# GaN growth in the openings of a fine SiN dot mask

## Problem

I consider a GaN template covered by a SiN mask in which circular openings, the dots, of diameter $b$ lie on a triangular lattice of period $p$. The wafer is overgrown by metal-organic vapour epitaxy at atmospheric pressure. I want the growth rate in the openings relative to the rate on an unmasked wafer under the same gas.

I work with five premises.

1. One dilute gallium-bearing species limits the growth. Ammonia is in excess, and each molecule of the limiting species that is consumed adds one formula unit of GaN.
2. The species crosses a stagnant, isothermal layer of ideal gas of thickness $d$ by steady diffusion, with a constant diffusivity $D$ and no reaction in the gas. At the top of the layer its number density is held at $c_0$. The values of $d$, $D$ and $c_0$ are the same with and without the mask.
3. Open GaN consumes the species irreversibly at the rate $kc$ per unit area, where $c$ is the local number density. The rate constant $k$ is the same in the openings and on the unmasked wafer.
4. The mask neither consumes the species nor carries it along its surface.
5. The surface is a plane: the thickness of the mask and the height of the grown material are set to zero in the transport problem. The pattern covers the whole plane.

The data are listed below. The last four entries are assumed, round parameters, so the numbers that follow belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Total pressure | $P$ | 101325 Pa | given |
| Temperature of the layer | $T$ | 1300 K | given |
| Mole fraction of the species at the top of the layer | $x_0$ | 0.0001 | given |
| Mask period | $p$ | 5 µm | given |
| Diameter of an opening | $b$ | 2 µm | given |
| Diffusivity | $D$ | 2 cm²/s | assumed |
| Surface rate constant | $k$ | 1 m/s | assumed |
| Thickness of the diffusion layer | $d$ | 4 mm | assumed |
| Volume of solid per formula unit | $\Omega$ | 0.02 nm³ | assumed |

I set myself five questions.

**(a)** What is the growth rate on the unmasked wafer?

**(b)** What is the enhancement in the openings of a fine mask, meaning $p\ll D/k$ and $p\ll d$? What is the growth rate there, and how long does it take to grow 50 nm?

**(c)** How large can the error of the fine-mask formula be at the given period, and how much can the rate vary across an opening? Up to what period, at the same open fraction, is the error guaranteed to stay within 1 %?

**(d)** Under what condition does the enhancement approach the inverse of the open fraction? What rate constant would bring it within 5 % of that value for this mask?

**(e)** In a second run, with the same mask, $D$ and $d$ but an unknown $k$, the thickness grown in the openings is 4.0 times that on an unmasked wafer. This is a made-up reading with a relative uncertainty of 2 %. What is $k$ in that run, and how uncertain is it?

## Solution

### Conventions and equations

I put the surface at $z=0$ and the top of the layer at $z=d$, and write $\mathbf r$ for the position in the plane. The function $\chi(\mathbf r)$ equals 1 in the openings and 0 on the mask. An overbar or angle brackets denote the average over one cell of the pattern, so the open fraction is $f=\langle\chi\rangle$. A cell of the triangular lattice has the area $\sqrt3\,p^2/2$ and contains one opening of area $\pi b^2/4$, which gives

$$f=\frac{\pi}{2\sqrt3}\left(\frac bp\right)^2. \tag{1}$$

I count the flux density $j$ as positive towards the wafer, and write $c_s(\mathbf r)=c(\mathbf r,0)$ for the density at the surface. The premises then read

$$\nabla^2c=0,\qquad c(\mathbf r,d)=c_0,\qquad j(\mathbf r)=D\,\frac{\partial c}{\partial z}\bigg|_{z=0}=k\,\chi(\mathbf r)\,c_s(\mathbf r). \tag{2}$$

The local growth rate is $\Omega j$, with the unit m³ × m⁻² s⁻¹ = m/s. The whole flux enters through the openings, so its mean over an opening is $j_o=\bar j/f$. With $j_u$ the flux density on the unmasked wafer, I define the enhancement and the Damköhler number as

$$E=\frac{j_o}{j_u}=\frac{\bar j}{f\,j_u},\qquad \mathrm{Da}=\frac{kd}{D}. \tag{3}$$

Both are pure numbers.

### (a) The unmasked wafer

Without a mask $\chi=1$, nothing depends on $\mathbf r$, and the density is linear in $z$. I call its surface value $c_u$. The flux through the layer equals the flux consumed,

$$\frac{D\,(c_0-c_u)}{d}=k\,c_u,$$

and therefore

$$c_u=\frac{c_0}{1+\mathrm{Da}},\qquad j_u=\frac{k\,c_0}{1+\mathrm{Da}}=\frac{c_0}{d/D+1/k}. \tag{4}$$

The last denominator is the sum of two resistances, each with the unit s/m: $d/D$ for the gas and $1/k$ for the surface. Their ratio is Da.

The ideal-gas law gives the density at the top of the layer:

$c_0=x_0P/(k_BT)$ = 0.0001 × (101325 Pa)/[(1.381 × 10⁻²³ J/K)(1300 K)] = 5.65 × 10²⁰ m⁻³.

The Damköhler number is

$\mathrm{Da}$ = (1 m/s)(0.00400 m)/(2.00 × 10⁻⁴ m²/s) = 20.

The gas resistance is thus 20 s/m and the surface resistance 1 s/m. From (4),

$j_u$ = (5.65 × 10²⁰ m⁻³)/(21 s/m) = 2.69 × 10¹⁹ m⁻² s⁻¹,

$v_u=\Omega j_u$ = (2.00 × 10⁻²⁹ m³)(2.69 × 10¹⁹ m⁻² s⁻¹) = **0.538 nm/s**.

The density at the surface is 4.76 % of $c_0$. Most of the drop in density from $c_0$ to zero therefore lies across the gas layer.

### (b) The finely masked wafer

I average Laplace's equation over a cell. The lateral derivatives average to zero because $c$ is periodic, so the mean density is linear in $z$. The mean flux is then fixed by the mean surface density:

$$\bar j=\frac{D\,(c_0-\bar c_s)}{d}. \tag{5}$$

This holds for any period. The surface condition in (2), averaged in the same way, gives $\bar j=k\langle\chi c_s\rangle$, which involves the density over the openings and not the mean over the whole cell.

For a fine mask I replace $c_s(\mathbf r)$ by $\bar c_s$ in this average. The reason is that the surface condition imposes a gradient of order $kc_s/D$, which alternates between opening and mask over a distance of order $p$. The resulting modulation of $c_s$ has a relative size of order $kp/D$; part (c) turns this estimate into a bound. With the replacement,

$$\bar j=f\,k\,\bar c_s. \tag{6}$$

The patterned wafer thus acts on the layer as a uniform surface with the rate constant $fk$. Equating (5) and (6), I find

$$\bar c_s=\frac{c_0}{1+f\,\mathrm{Da}},\qquad \bar j=\frac{c_0}{R_0},\qquad R_0=\frac dD+\frac1{fk}=\frac{1+f\,\mathrm{Da}}{fk}. \tag{7}$$

The flux density in the openings is $j_o=k\bar c_s$. Dividing it by $j_u=kc_u$ gives the fine-mask enhancement, which I call $E_0$:

$$\boxed{E_0=\frac{\bar c_s}{c_u}=\frac{1+\mathrm{Da}}{1+f\,\mathrm{Da}}} \tag{8}$$

The openings grow faster because the masked wafer draws less material through the layer, which leaves a higher density at the surface. Equation (8) gives $E_0=1$ for $f=1$, where there is no mask, and for $\mathrm{Da}\to0$, where the gas is not depleted.

Before inserting numbers I check the two conditions. The length $D/k$ is (2.00 × 10⁻⁴ m²/s)/(1 m/s) = 200 µm. Hence $kp/D$ = 0.0250 and $p/d$ = 0.00125, both much less than 1.

With $b/p$ = (2 µm)/(5 µm) = 0.400, equation (1) gives $f$ = 0.145, so that $f\,\mathrm{Da}$ = 2.90. Then

$E_0$ = 21.00/3.902 = **5.38**,

$v_o=E_0v_u$ = 5.38 × (0.538 nm/s) = **2.89 nm/s**.

The mask has raised the surface resistance to $1/(fk)$ = 6.89 s/m and the surface density to 25.6 % of $c_0$. The time needed for the required height is

$t$ = (50 nm)/(2.89 nm/s) = **17.3 s**.

In the same time the unmasked wafer gains 9.29 nm.

### (c) The error caused by the finite period

**Fourier solution.** I expand each periodic function in the reciprocal lattice vectors $\mathbf G$ of the pattern, with coefficients $u_{\mathbf G}=\langle u\,e^{-i\mathbf G\cdot\mathbf r}\rangle$ and $G=|\mathbf G|$. The shortest nonzero vectors of the triangular lattice have the length

$$G_1=\frac{4\pi}{\sqrt3\,p}.$$

The solution of Laplace's equation that equals $c_0$ at $z=d$ and delivers the flux $j(\mathbf r)$ at $z=0$ is

$$c=c_0-\frac{\bar j\,(d-z)}{D}-\sum_{\mathbf G\ne0}\frac{j_{\mathbf G}}{DG}\,\frac{\sinh G(d-z)}{\cosh Gd}\,e^{i\mathbf G\cdot\mathbf r}. \tag{9}$$

Each term is harmonic, each term after the first vanishes at $z=d$, and $D\,\partial c/\partial z$ at $z=0$ returns the Fourier series of $j$. For $p\ll d$ the modulated terms decay with height as $e^{-Gz}$. The slowest has the decay length $1/G_1$ = 0.689 µm, so the pattern is felt in a thin sheet at the bottom of the layer.

In the openings $c_s=j/k$. Setting $z=0$ in (9), I obtain an equation for $j$ that holds at each point of an opening:

$$c_0=\frac{j(\mathbf r)}{k}+\frac dD\,\bar j+\sum_{\mathbf G\ne0}\rho_G\,j_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\qquad \rho_G=\frac{\tanh Gd}{DG}. \tag{10}$$

Dropping the sum leads back to (7). Since $\tanh Gd<1$ and $G\ge G_1$, the coefficients obey $0<\rho_G<1/(DG_1)$.

To bound the effect of the sum, I take real periodic functions $u$ and $w$ that vanish on the mask and define

$$B(u,w)=\frac{\langle uw\rangle}{k}+\frac dD\,\bar u\,\bar w+\sum_{\mathbf G\ne0}\rho_G\,u_{\mathbf G}^*\,w_{\mathbf G}. \tag{11}$$

This form is real, symmetric and positive definite, so it obeys the Cauchy–Schwarz inequality. Multiplying (10) by $u$ and averaging over the cell gives

$$B(u,j)=c_0\,\bar u. \tag{12}$$

**Upper bound.** I choose $u=j$. The sum in $B(j,j)$ is not negative. Also $\bar j^{\,2}=\langle\chi j\rangle^2\le f\langle j^2\rangle$, by the Cauchy–Schwarz inequality for the cell average. Hence

$$c_0\,\bar j=B(j,j)\ge\bar j^{\,2}\left(\frac1{fk}+\frac dD\right)=\bar j^{\,2}R_0,$$

so that $\bar j\le c_0/R_0$ and $E\le E_0$.

**Lower bound.** I choose $u=\chi$. Then

$$(c_0f)^2=B(\chi,j)^2\le B(\chi,\chi)\,B(j,j)=B(\chi,\chi)\,c_0\,\bar j.$$

From (11), with $\chi^2=\chi$,

$$B(\chi,\chi)=f^2(R_0+R_s),\qquad R_s=\frac1{f^2}\sum_{\mathbf G\ne0}\rho_G\,|\chi_{\mathbf G}|^2.$$

It follows that $\bar j\ge c_0/(R_0+R_s)$: lateral diffusion towards the openings adds at most the resistance $R_s$. Parseval's theorem gives

$$\sum_{\mathbf G\ne0}|\chi_{\mathbf G}|^2=\langle\chi^2\rangle-f^2=f(1-f),$$

and so $R_s\le(1-f)/(fDG_1)$. I divide this by $R_0$ from (7) and combine the two bounds:

$$\frac{E_0}{1+\delta}\le E\le E_0,\qquad \delta=\frac{(1-f)\,\varepsilon}{1+f\,\mathrm{Da}},\qquad \varepsilon=\frac{k}{DG_1}=\frac{\sqrt3}{4\pi}\,\frac{kp}{D}. \tag{13}$$

The relative error $E_0/E-1$ thus lies between 0 and $\delta$. Because $\delta<\varepsilon$, the condition $p\ll D/k$ suffices to make it small at any open fraction and any Da.

For the given mask,

$\varepsilon$ = (0.689 µm)/(200 µm) = 0.00345,

$\delta$ = 0.855 × 0.00345/3.90 = **0.0755 %**.

The enhancement of the full problem (2) lies between 5.3777 and 5.3817.

At fixed $f$ the bound $\delta$ is proportional to $p$. It reaches a tolerance $\delta_{\max}$ at

$$p_{\max}=\frac{4\pi}{\sqrt3}\,\frac Dk\,\frac{1+f\,\mathrm{Da}}{1-f}\,\delta_{\max}. \tag{14}$$

For $\delta_{\max}$ = 1 % this is **66.2 µm**.

**Variation across an opening.** I split the flux as $j=j_o\chi+\eta$. The remainder $\eta$ vanishes on the mask and has zero mean, so $\langle\eta j\rangle=\langle\eta^2\rangle$. With $u=\eta$, equation (12) becomes

$$\frac{\langle\eta^2\rangle}{k}+\sum_{\mathbf G\ne0}\rho_G\,|\eta_{\mathbf G}|^2=-j_o\sum_{\mathbf G\ne0}\rho_G\,\eta_{\mathbf G}^*\,\chi_{\mathbf G}.$$

The left side is at least $\langle\eta^2\rangle/k$. By the Cauchy–Schwarz inequality and Parseval's theorem, the right side is at most $j_o\sqrt{\langle\eta^2\rangle f(1-f)}/(DG_1)$. The root-mean-square variation of the rate over an opening, relative to its mean, therefore obeys

$$\sigma=\frac{\sqrt{\langle\eta^2\rangle/f}}{j_o}\le\varepsilon\sqrt{1-f}. \tag{15}$$

Here $\sigma$ is at most **0.319 %**.

**A direct solution as a check.** I also solve (2) without the replacement made in (6). Let $y_{\mathbf G}$ be the Fourier coefficients of $c_s/c_0$. By (9), $j_{\mathbf G}=-DG\coth(Gd)\,c_0\,y_{\mathbf G}$ for $\mathbf G\ne0$, and (5) supplies the term with $\mathbf G=0$. Equating these to the coefficients of $k\chi c_s$ gives

$$\lambda_{\mathbf G}\,y_{\mathbf G}+\mathrm{Da}\sum_{\mathbf G'}\chi_{\mathbf G-\mathbf G'}\,y_{\mathbf G'}=\begin{cases}1,&\mathbf G=0,\\0,&\mathbf G\ne0,\end{cases} \tag{16}$$

with $\lambda_0=1$ and otherwise $\lambda_{\mathbf G}=Gd\coth Gd$. Since $G_1d$ = 5800, I set the hyperbolic cotangent to 1. For a circular opening centred on the origin, integration over the disc gives, in terms of Bessel functions,

$$\chi_{\mathbf G}=f\,\frac{2J_1(Gb/2)}{Gb/2}=f\,\big[J_0(Gb/2)+J_2(Gb/2)\big].$$

I keep the 25 vectors $\mathbf G=m\mathbf g_1+n\mathbf g_2$ with $m$ and $n$ from $-2$ to $2$, where $\mathbf g_1$ and $\mathbf g_2$ have the length $G_1$ and enclose the angle $\pi/3$. The linear system gives $y_0$ = 0.25667. By (3), (4) and (5),

$$E=\frac{(1-y_0)(1+\mathrm{Da})}{f\,\mathrm{Da}},$$

which is 5.3789 in this truncated basis. The value lies inside the interval (13).

### (d) The approach to the inverse open fraction

The product $fE_0$ is the amount deposited per unit wafer area with the mask, divided by the amount without it. From (8),

$$fE_0=1-\frac{1-f}{1+f\,\mathrm{Da}}. \tag{17}$$

At fixed $f$, therefore, $E_0\to1/f$ as $\mathrm{Da}\to\infty$. In this limit the gas layer sets the total supply, and the openings take up all that the unmasked wafer would have received.

Equation (17) also shows how large Da has to be. The relative shortfall from $1/f$ is $(1-f)/(1+f\,\mathrm{Da})$, so for a mostly covered wafer the condition is $f\,\mathrm{Da}\gg1$. The gas resistance $d/D$ has to exceed by far the resistance $1/(fk)$ of the masked surface, which is a stronger demand than $\mathrm{Da}\gg1$.

In the present case Da = 20, but $f\,\mathrm{Da}$ = 2.90. The enhancement 5.38 falls short of $1/f$ = 6.89 by 21.9 %. This shortfall is more than a hundred times the bound $\delta$, so it comes from the finite surface rate constant and not from the finite period.

To bring the shortfall down to a value $s<1-f$, I need

$$\mathrm{Da}\ge\frac1f\left(\frac{1-f}{s}-1\right). \tag{18}$$

For $s$ = 5 % the threshold is Da = 111. At the same $D$ and $d$ it corresponds to

$k$ = 111 × (2.00 × 10⁻⁴ m²/s)/(0.00400 m) = **5.55 m/s**.

With this rate constant the bound (13) is $\delta$ = 0.0956 %, so the fine-mask formula still meets the tolerance of part (c).

The plot below shows $E_0$ from (8) against Da for openings of diameter 1, 2 and 3 µm at the fixed period of 5 µm. Each curve rises from 1 and levels off at its own $1/f$ once $f\,\mathrm{Da}\gg1$, so smaller openings reach a higher plateau but need a larger Da to get there. For the given mask the present value Da = 20 still lies on the rising part, while at the threshold Da = 111 the curve has come within 5 % of its plateau.

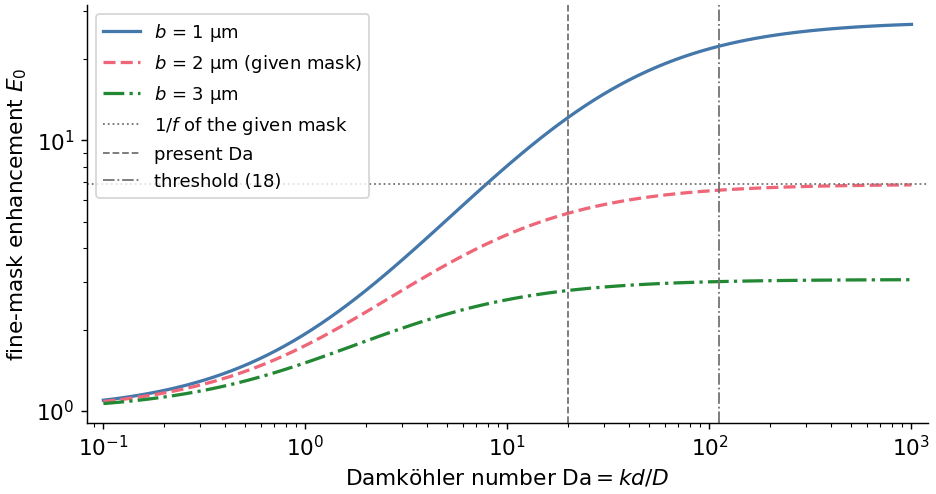

In the opposite limit, $f\to0$ at fixed Da, equation (8) tends to $1+\mathrm{Da}$. The surface density has then risen to $c_0$, and the openings grow at the rate $\Omega kc_0$ = 11.3 nm/s. For $0<f<1$ the enhancement is smaller than both $1/f$ and $1+\mathrm{Da}$. I follow the passage between the two limits by changing the diameter at the given period and the original Da:

| $b$ (µm) | $f$ | $f\,\mathrm{Da}$ | $E_0$ | $1/f$ | $fE_0$ |
|---|---|---|---|---|---|
| 0.5 | 0.00907 | 0.181 | 17.8 | 110 | 0.161 |
| 1 | 0.0363 | 0.726 | 12.2 | 27.6 | 0.441 |
| 2 | 0.145 | 2.90 | 5.38 | 6.89 | 0.781 |
| 3 | 0.326 | 6.53 | 2.79 | 3.06 | 0.911 |
| 4 | 0.580 | 11.6 | 1.67 | 1.72 | 0.967 |

Smaller openings grow faster, while the wafer as a whole collects less material. In every row the error of $E_0$ is below $\varepsilon$ = 0.345 %.

### (e) The rate constant from a thickness ratio

Both rates are constant in time under my premises, so the ratio of thicknesses grown in equal times is the enhancement. I identify the reading with $E_0$ and solve (8) for the Damköhler number:

$$\mathrm{Da}=\frac{E_0-1}{1-fE_0}. \tag{19}$$

A positive, finite solution requires $1<E_0<1/f$, which the reading satisfies. I obtain

$\mathrm{Da}$ = 3/0.420 = 7.15,

$k$ = 7.15 × (2.00 × 10⁻⁴ m²/s)/(0.00400 m) = **0.357 m/s**.

For the uncertainty I treat $f$, $D$ and $d$ as fixed and take the logarithmic derivative of (19):

$$\frac{\partial\ln\mathrm{Da}}{\partial\ln E_0}=\frac{E_0}{E_0-1}+\frac{fE_0}{1-fE_0}=\frac{E_0\,(1-f)}{(E_0-1)(1-fE_0)}. \tag{20}$$

This factor is 2.72 at the reading. To first order, the uncertainty of 2 % in the thickness ratio becomes **5.43 %** in $k$, or 0.019 m/s. The factor diverges as $E_0\to1/f$, because the enhancement then ceases to depend on $k$.

Finally I check the fine-mask premise with the rate constant just found. The length $D/k$ is 559 µm, much larger than the period of 5 µm. The bound (13) is $\delta$ = 0.0517 %, less than a tenth of the uncertainty of the reading, so the use of (8) for the second run is consistent.